# Early void growth in a confined Cu line

**Problem.** A Cu line in low-k dielectric carries a uniform hydrostatic tension $s_0$. At $t=0$ a void opens at its cathode end. Find the void length $L_v(t)$ from the smallest model, and compare with a finite line.

**1. Premises.** The line occupies $x>0$, with $x$ along the electron flow and tension $\sigma$ positive. Its walls block atoms. Temperature $T$, current density $j$, resistivity $\rho$, diffusivity $D$, effective charge number $Z^*$, atomic volume $\Omega$ and effective modulus $B$ are constant. The void fills the cross-section, the liner carries the current past it, and its stress-free face is held at $x=0$.

The force $e|Z^*|\rho j+\Omega\,\partial_x\sigma$ and the mobility $D/kT$ give the atomic drift velocity

$$u=v+\frac{\kappa}{B}\,\partial_x\sigma,\qquad v=\frac{De|Z^*|\rho j}{kT},\qquad \kappa=\frac{DB\Omega}{kT}.$$

Removing atoms raises the tension, and atoms leaving the face lengthen the void:

$$\partial_t\sigma=B\,\partial_xu=\kappa\,\partial_x^2\sigma,\qquad \dot L_v=u(0,t).$$

**2. One basis function.** Finitely many fixed cells or modes obey linear equations with constant coefficients. Their solutions are analytic at $t=0$ and contain no $\sqrt t$. Take instead one function of adjustable width $\delta(t)$:

$$\sigma=s_0f(\xi),\qquad \xi=x/\delta,\qquad f(0)=0,\quad f(\infty)=1,\quad \delta(0)=0.$$

Substitution gives $-\delta\dot\delta\,\xi f'=\kappa f''$, so $\delta\dot\delta$ is constant. Choosing $\delta\dot\delta=2\kappa$ fixes the scale of $\delta$. Then $f''=-2\xi f'$ and

$$f=\operatorname{erf}\xi,\qquad \delta=2\sqrt{\kappa t}.$$

This profile satisfies the stress equation and its initial and boundary conditions.

**3. Void length.** At the face, $\partial_x\sigma=s_0/\sqrt{\pi\kappa t}$. Integrating $u(0,t)$ from $L_v(0)=0$ gives

$$\boxed{L_v=vt+\frac{2s_0}{B}\sqrt{\frac{\kappa t}{\pi}}}$$

The one-function model thus yields the general law for a semi-infinite line. The first term is drift. The second equals the released strain, $B^{-1}\int_0^\infty(s_0-\sigma)\,dx=s_0\delta/(\sqrt\pi B)$, and is the larger until

$$t^*=\frac{4\kappa s_0^2}{\pi B^2v^2}.$$

**4. Finite line.** A blocking end at $x=L$ requires $\partial_x\sigma=-G$ there, with $G=Bv/\kappa$. Expanding the initial value of $\sigma+Gx$ in the modes $\sin k_nx$, with $k_n=(n+\tfrac12)\pi/L$, gives

$$\sigma=-Gx+\sum_{n=0}^\infty a_n\sin(k_nx)\,e^{-\kappa k_n^2t},\qquad a_n=\frac2L\left[\frac{s_0}{k_n}+\frac{(-1)^nG}{k_n^2}\right].$$

Conservation of atoms makes the void length $B^{-1}\int_0^L(s_0-\sigma)\,dx$, that is

$$L_v^{\rm fin}=\frac1B\left[s_0L+\frac{GL^2}{2}-\sum_{n=0}^\infty\frac{a_n}{k_n}e^{-\kappa k_n^2t}\right].$$

**5. Numbers.** The conditions are $T$ = 550 K, $j$ = 10¹⁰ A/m² and $L$ = 50 µm. The assumed model parameters are $B$ = 20 GPa, $D$ = 10⁻¹⁶ m²/s, $\Omega$ = 0.012 nm³, $|Z^*|$ = 2 and $\rho$ = 4 × 10⁻⁸ Ω m.

Let the volume misfit from cooling act through the same modulus: $s_0=3B(\alpha-\alpha_s)(T_0-T)$. The expansion coefficient of Cu, $\alpha$ = 16.5 ppm/K (compiled value at room temperature, Kaye and Laby), is taken as constant. Assume $\alpha_s$ = 3 ppm/K for the surroundings and a stress-free temperature $T_0$ = 700 K.

The model gives $s_0$ = 122 MPa, $\kappa$ = 3.16 × 10⁻¹⁵ m²/s, $v$ = 1.69 × 10⁻¹² m/s and $t^*$ = 5.21 × 10⁴ s.

| $t$ (s) | $\delta/L$ | Drift (nm) | Release (nm) | $L_v$ (nm) | $L_v^{\rm fin}$ (nm) |
|---|---|---|---|---|---|
| 3 × 10³ | 0.123 | 5.06 | 21.1 | 26.2 | 26.2 |
| 3 × 10⁴ | 0.389 | 50.6 | 66.7 | 117 | 117 |
| 3 × 10⁵ | 1.23 | 506 | 211 | 717 | 604 |

In the first two rows $\delta<L/2$, and the two lengths agree within one part in a thousand. In the last row $\delta>L$, and the finite line's void lags behind as it approaches its limit $(s_0L+GL^2/2)/B$ = 971 nm.

The void length is plotted against time on logarithmic axes for the parameters above, together with the drift and release terms of $L_v$. The two terms cross at $t^*$ = 5.21 × 10⁴ s, around which $L_v$ turns from growth as $\sqrt t$ to growth as $t$. The void in the line of length $L$ = 50 µm follows $L_v$ through this crossover, falls visibly below it once $\delta$ is comparable to $L$ (they are equal at $t$ = 2.0 × 10⁵ s), and levels off at its limit.

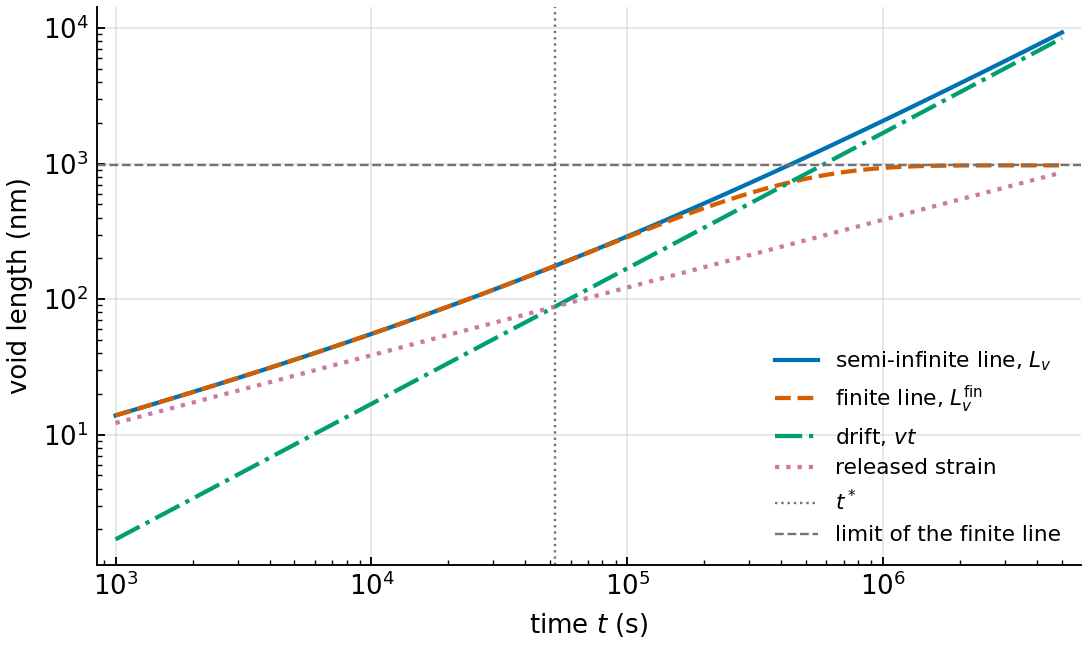

